# Reading shear stiffness from a force–shift diagram

When diamond is sheared, its two sublattices can shift relative to each other by $u$. In Keating's model, with one constant for bond stretching ($\alpha$) and one for bending ($\beta$), the two terms pull this shift in opposite directions. Stretching favours $u=-w$, which keeps the bond lengths to first order, and bending favours $u=+w$. The length $w$ is proportional to the tensor shear strain $\tau$. Plotting the size of each force against the shift turns elastic energies into areas.

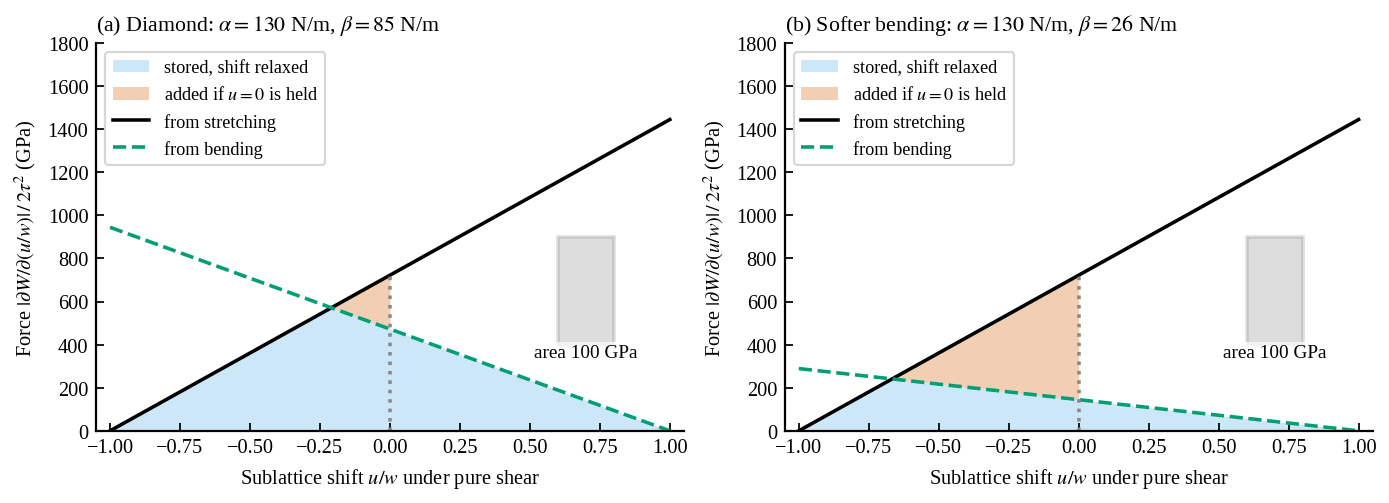

**1. Identify what an area means.** The vertical axis is the derivative of the energy density $W$, divided by $2\tau^2$. An area is therefore $W/2\tau^2$. Since cubic elasticity gives $W=2C_{44}\tau^2$ for this shear, the total stored area is the shear constant $C_{44}$, in GPa.

**2. Find the equilibrium.** The sublattices settle where the black and dashed lines cross and the forces balance. The energy left in stretching lies under the black line to the left of the crossing. The energy left in bending lies under the dashed line to its right. Together they form the blue triangle.

**3. Use the triangle's base.** It runs from $-1$ to $1$, so its area is

$$\tfrac12\times2\times\text{height}=\text{height}.$$

The height of the crossing *is* $C_{44}$. In panel (b), a hypothetical crystal with softer bending, it is about 240 GPa. Read diamond's value from panel (a) in the same way. This shortcut needs straight lines, that is, harmonic energies; the area rule doesn't.

**4. Price the constraint.** Suppose the sublattices are held at $u=0$. Moving them there from equilibrium takes work against the difference between the two forces, which is the orange area. In (b), the gap at the dotted line is about $720-145=575$ GPa, and the triangle extends 0.67 to the left:

$$\tfrac12\times0.67\times575\approx190\ \text{GPa}.$$

The frozen crystal would have $C_{44}\approx240+190=430$ GPa, about 1.8 times the relaxed value.

In (a), judge the orange triangle against the grey rectangle: it covers only about a quarter of that area. X-ray measurements put diamond's real shift nearer $-0.13$ than the crossing drawn here, so this small correction belongs to the model.

**5. Compare the panels.** Only $\beta$ has changed, yet the two stiffnesses respond differently. The crossing drops by more than half from (a) to (b), while blue plus orange shrinks by less than a third. With the shift free, the terms act like springs in series, and the softer one limits the stiffness. With the shift held, they act in parallel, and stiff bonds mask soft bending. A calculation that forgets to relax the sublattices thus errs most where the two force constants are most unequal.